## BenDaniel–Duke matching at an effective-mass step

### Premises and conventions

An electron moves along $x$ in a conduction band whose edge and effective mass change at the plane $x=0$. Its envelope function $\psi(x)$ obeys $H\psi=E\psi$ with

$$
H=p\,\frac{1}{2m(x)}\,p+V(x),\qquad p=-i\hbar\frac{d}{dx},
$$

$$
m(x)=\begin{cases}m_1,&x<0\\ m_2,&x>0\end{cases}\qquad
V(x)=\begin{cases}0,&x<0\\ V_0,&x>0.\end{cases}
$$

The premises are as follows.

1. Both masses are positive and independent of energy.
2. The wave vector parallel to the interface is zero, so the problem is one-dimensional.
3. The band edge is flat on each side, and $V$ contains no delta function at the interface.
4. The kinetic operator has the ordering written above, and $H\psi$ is an ordinary, locally square-integrable function.

Energies are measured from the band edge on the left. The time factor is $e^{-iEt/\hbar}$, so that $e^{ikx}$ with $k>0$ travels to the right. A prime denotes $d/dx$, and $0^-$ and $0^+$ denote the limits from the left and from the right.

### The matching conditions

Define the function

$$
u(x)=\frac{\psi'(x)}{m(x)} .
$$

The kinetic operator acts in three steps. First, $p$ differentiates $\psi$. A jump of $\psi$ at the origin would put a delta function into $\psi'$, and its product with the discontinuous factor $1/m$ would be undefined. Hence $\psi$ is continuous. Second, division by $m$ gives $u$. Third, $p$ differentiates $u$. A jump of $u$ would put a delta function into $H\psi$, which premise 4 excludes and which no term of $V$ could cancel. Hence $u$ is continuous as well:

$$
\psi(0^-)=\psi(0^+),\qquad
\frac{\psi'(0^-)}{m_1}=\frac{\psi'(0^+)}{m_2}.
$$

These are the BenDaniel–Duke conditions. For $m_1\neq m_2$ the slope $\psi'$ itself jumps wherever it is nonzero at the interface.

**The step as the limit of a graded layer.** The same conditions follow if $m$ and $V$ vary smoothly across a layer $0<x<d$, with bounds that do not depend on $d$. The Schrödinger equation is then the first-order system

$$
\psi'=m\,u,\qquad u'=\frac{2}{\hbar^2}(V-E)\,\psi .
$$

Integration across the layer gives

$$
\psi(d)-\psi(0)=\int_0^d m\,u\,dx,\qquad
u(d)-u(0)=\frac{2}{\hbar^2}\int_0^d (V-E)\,\psi\,dx .
$$

The coefficients of the system are bounded. By Grönwall's inequality, $\psi$ and $u$ therefore stay bounded in the layer as $d\to0$ for fixed values at $x=0$. Both integrals vanish in this limit, and $\psi$ and $u$ pass unchanged through the step.

### Hermiticity

Let $\varphi$ and $\psi$ be two functions that satisfy the matching conditions and vanish, with their derivatives, at large $|x|$. The real potential cancels from the difference of matrix elements, and on each side of the interface

$$
\varphi^*\left(\frac{\psi'}{m}\right)'-\left(\frac{\varphi^{*\prime}}{m}\right)'\psi=B',\qquad
B=\varphi^*\frac{\psi'}{m}-\frac{\varphi^{*\prime}}{m}\psi ,
$$

because the two terms $\varphi^{*\prime}\psi'/m$ in $B'$ cancel. Integration over the two half-lines gives

$$
\langle\varphi,H\psi\rangle-\langle H\varphi,\psi\rangle
=-\frac{\hbar^2}{2}\left[\int_{-\infty}^{0^-}B'\,dx+\int_{0^+}^{\infty}B'\,dx\right]
=\frac{\hbar^2}{2}\left[B(0^+)-B(0^-)\right].
$$

Every factor in $B$ is continuous under the BenDaniel–Duke conditions, so the right-hand side is zero and $H$ is Hermitian on these functions.

The boundary term also shows what Hermiticity leaves open. Suppose that $\psi$ is continuous but that $u(0^+)-u(0^-)=g\,\psi(0)$ with a real constant $g$, and likewise for $\varphi$. Then

$$
B(0^+)-B(0^-)=\varphi^*(0)\,g\,\psi(0)-g\,\varphi^*(0)\,\psi(0)=0 ,
$$

and the operator is again Hermitian. For $g\neq0$ this choice describes an additional potential $(\hbar^2g/2)\,\delta(x)$, which premise 3 excludes. The conditions thus follow from the form of the operator together with the absence of an interface potential, and Hermiticity is a property they possess.

Continuity of $\psi$ and $\psi'$, by contrast, gives

$$
B(0^+)-B(0^-)=\left(\frac1{m_2}-\frac1{m_1}\right)\left[\varphi^*\psi'-\varphi^{*\prime}\psi\right]_{x=0},
$$

which is nonzero for general $\varphi$ and $\psi$ when the masses differ. That choice violates Hermiticity.

### The conserved current

The time-dependent equation $i\hbar\,\partial_t\psi=H\psi$ gives

$$
\partial_t|\psi|^2=\frac{2}{\hbar}\,\mathrm{Im}(\psi^*H\psi)
=-\hbar\,\mathrm{Im}\left[\psi^*\left(\frac{\psi'}{m}\right)'\right].
$$

Since $\psi^{*\prime}\psi'/m$ is real, the derivative can be moved outside:

$$
\partial_t|\psi|^2=-\partial_x j,\qquad
j=\hbar\,\mathrm{Im}\left(\psi^*\frac{\psi'}{m}\right).
$$

The current $j$ is built from the two continuous functions $\psi$ and $u$, so it is continuous at the interface. In a stationary state $|\psi|^2$ does not depend on time, and $j$ has the same value on both sides.

### Reflection and transmission amplitudes

Take $E>\max(0,V_0)$, so that waves propagate on both sides. The wave numbers and group velocities are

$$
k_1=\frac{\sqrt{2m_1E}}{\hbar},\qquad
k_2=\frac{\sqrt{2m_2(E-V_0)}}{\hbar},\qquad
v_i=\frac{\hbar k_i}{m_i}.
$$

For a wave of unit amplitude incident from the left,

$$
\psi(x)=\begin{cases}e^{ik_1x}+r\,e^{-ik_1x},&x<0\\ t\,e^{ik_2x},&x>0.\end{cases}
$$

Continuity of $\psi$ and of $\psi'/m$ gives, after a common factor $i$ is removed from the second condition,

$$
1+r=t,\qquad \frac{k_1}{m_1}(1-r)=\frac{k_2}{m_2}\,t .
$$

Multiply the second equation by $\hbar$ and insert the first. The result is $v_1(1-r)=v_2(1+r)$, and therefore

$$
r=\frac{k_1/m_1-k_2/m_2}{k_1/m_1+k_2/m_2}=\frac{v_1-v_2}{v_1+v_2},\qquad
t=\frac{2v_1}{v_1+v_2}.
$$

On the left, the cross terms between the incident and reflected waves in $\psi^*\psi'$ add up to a real number and do not contribute to the current. Hence

$$
j=v_1\left(1-|r|^2\right)\quad(x<0),\qquad j=v_2|t|^2\quad(x>0).
$$

The reflection and transmission probabilities are the ratios of the reflected and transmitted currents to the incident current $v_1$:

$$
R=|r|^2=\left(\frac{v_1-v_2}{v_1+v_2}\right)^2,\qquad
T=\frac{v_2}{v_1}|t|^2=\frac{4v_1v_2}{(v_1+v_2)^2}.
$$

The identity $(v_1-v_2)^2+4v_1v_2=(v_1+v_2)^2$ confirms $R+T=1$. For incidence from the right at the same energy, the labels 1 and 2 are exchanged. The reflection amplitude changes sign, while $R$ and $T$ keep their values.

**Consequence of matching the slope.** If $\psi'$ were taken as continuous instead of $\psi'/m$, the amplitudes would be $(k_1-k_2)/(k_1+k_2)$ and $2k_1/(k_1+k_2)$. With the same definition of the current, the two probabilities would add up to

$$
1+\frac{4k_1k_2}{(k_1+k_2)^2}\left(\frac{m_1}{m_2}-1\right),
$$

which differs from 1 whenever $m_1\neq m_2$. The failure of Hermiticity appears here as a failure of current conservation.

### Energies below the upper band edge

For $V_0>0$ and $0<E<V_0$, the bounded solution on the right is $t\,e^{-\kappa x}$ with $\kappa=\sqrt{2m_2(V_0-E)}/\hbar$. This amounts to the replacement $k_2\to i\kappa$ in the matching equations. With $w=\hbar\kappa/m_2$,

$$
r=\frac{v_1-iw}{v_1+iw}=e^{-2i\arctan(w/v_1)} .
$$

Thus $R=1$. The transmitted current vanishes because $\psi^*\psi'$ is real on the right. The mass ratio enters the phase of the reflected wave.

### The energy of zero reflection

Return to $E>\max(0,V_0)$ and introduce the velocity ratio

$$
s=\frac{v_2}{v_1}=\sqrt{\frac{m_1}{m_2}\left(1-\frac{V_0}{E}\right)},\qquad
R=\left(\frac{1-s}{1+s}\right)^2 .
$$

Reflection vanishes if and only if $s=1$, that is, if the group velocities agree. Both sides of this equation are positive, so squaring it gives an equivalent condition:

$$
m_1(E-V_0)=m_2E .
$$

For $m_1\neq m_2$ the solution is

$$
E_0=\frac{m_1V_0}{m_1-m_2},\qquad
E_0-V_0=\frac{m_2V_0}{m_1-m_2}.
$$

The solution is a propagating energy if both expressions are positive, which requires

$$
\frac{V_0}{m_1-m_2}>0 .
$$

The electron must therefore climb a step into the region of smaller mass or, read in the opposite direction, descend a step into the region of larger mass. At $E_0$ the wave numbers still differ, with $k_2/k_1=m_2/m_1$. Equality of the velocities, not of the wave numbers, removes the reflected wave.

Two special cases complete the statement. For $m_1=m_2$ and $V_0\neq0$, the equation $s=1$ has no solution at finite energy. For $V_0=0$ and $m_1\neq m_2$, the ratio $s=\sqrt{m_1/m_2}$ does not depend on energy, and $R$ is a nonzero constant.

### The high-energy limit

As $E\to\infty$ at fixed $V_0$, the ratio $s$ tends to $\sqrt{m_1/m_2}$. Hence

$$
R\to R_\infty=\left(\frac{\sqrt{m_2}-\sqrt{m_1}}{\sqrt{m_2}+\sqrt{m_1}}\right)^2 .
$$

The potential step drops out, but the mass step remains. This is a limit within premise 1, which keeps the masses fixed at every energy.

The approach to the limit follows from the derivative

$$
\frac{dR}{ds}=-\frac{4(1-s)}{(1+s)^3}
$$

and from $s=\sqrt{m_1/m_2}\,\left[1-V_0/(2E)+O(E^{-2})\right]$. To first order in $1/E$,

$$
R=R_\infty+\frac{2\sqrt{m_1m_2}\,(\sqrt{m_2}-\sqrt{m_1})}{(\sqrt{m_1}+\sqrt{m_2})^3}\,\frac{V_0}{E}+O(E^{-2}).
$$

For equal masses both displayed terms vanish. Then $r=V_0/(4E)+O(E^{-2})$, and the leading term of $R$ is $V_0^2/(16E^2)$.

The derivative also gives the course of $R$ between threshold and the limit. For $V_0>0$, $s$ grows monotonically from 0 at $E=V_0$ towards $\sqrt{m_1/m_2}$. Two cases arise.

- If $m_2\geq m_1$, then $s<1$ at every finite energy, and $R$ falls monotonically from 1 towards $R_\infty$.
- If $m_2<m_1$, then $s$ passes through 1 at $E_0$. There $R$ reaches zero, after which it rises towards $R_\infty$.

How does the mass ratio shape the reflection of an electron that passes over a step $V_0>0$? The plot shows $R$ against the energy above the step, $(E-V_0)/V_0$, for three fixed ratios $m_2/m_1$. For $m_2=4m_1$ and $m_2=m_1/4$ the curves approach the same limit $R_\infty=1/9$, the first from above and the second from below after its zero at $(E-V_0)/V_0=1/3$, while for equal masses $R$ falls towards zero.

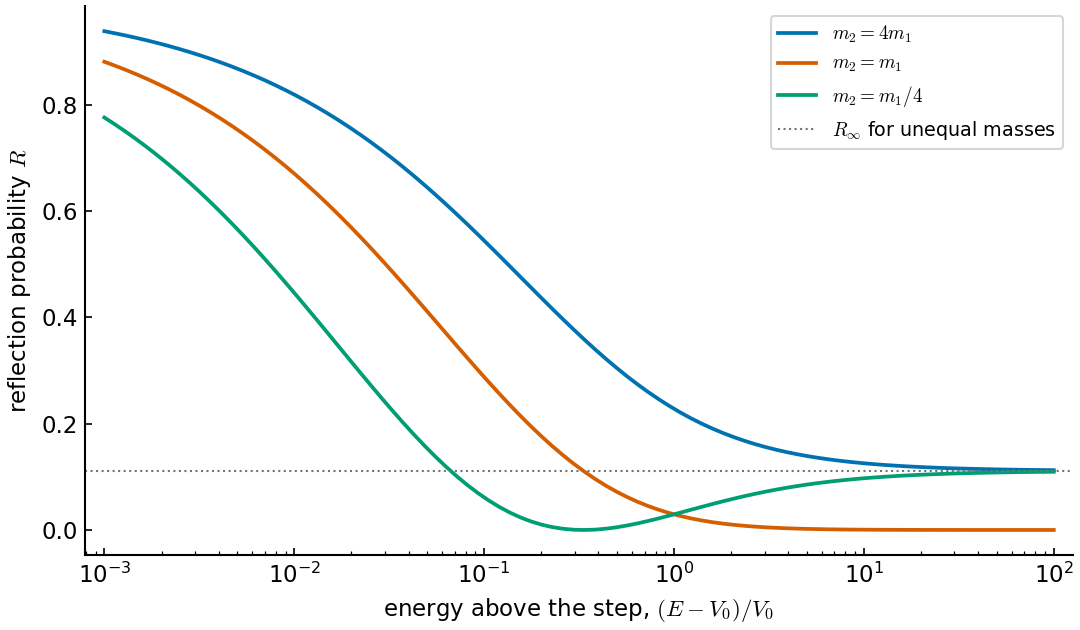

### Numerical illustration: a model GaN/AlGaN step

Consider a model of the interface between GaN on the left and Al$_x$Ga$_{1-x}$N on the right, where $x$ now denotes the aluminium fraction, equal to 0.3. The model assumes an effective mass of 0.2 $m_e$ for GaN and 0.3 $m_e$ for AlN, where $m_e$ is the free-electron mass. It also assumes linear interpolation for the alloy,

$$
m_2=(1-x)\,m_{\mathrm{GaN}}+x\,m_{\mathrm{AlN}},
$$

which gives 0.230 $m_e$. The conduction-band step $V_0$ is assumed to be 0.4 eV. An electron arrives from the GaN side with an energy $E$ of 0.5 eV, so its kinetic energy on the alloy side is 0.100 eV. The formulas above give the following values.

| Quantity | GaN side | AlGaN side |
|---|---|---|
| wave number (nm⁻¹) | 1.62 | 0.777 |
| group velocity (m/s) | 9.38 × 10⁵ | 3.91 × 10⁵ |

The velocity ratio $s$ is 0.417, and the amplitudes are $r=$ 0.411 and $t=$ 1.41. The probabilities are

- $R=$ 0.169,
- $T=$ 0.831.

The amplitude $t$ exceeds 1 although $T$ is less than 1, because the transmitted current carries the factor $v_2/v_1$.

With equal masses and the same $V_0$ and $E$, the reflection probability would be 0.146. The larger alloy mass lowers $s$ further below 1 and so raises $R$. Matching $\psi'$ instead of $\psi'/m$ would leave a fraction 0.114 of the incident current unaccounted for.

The formula for zero reflection yields $E_0=$ −2.67 eV. This energy lies below both band edges, so this model step has no reflectionless propagating energy. As the energy increases, $R$ falls monotonically towards the limit $R_\infty=$ 0.00122 set by the two masses of the model.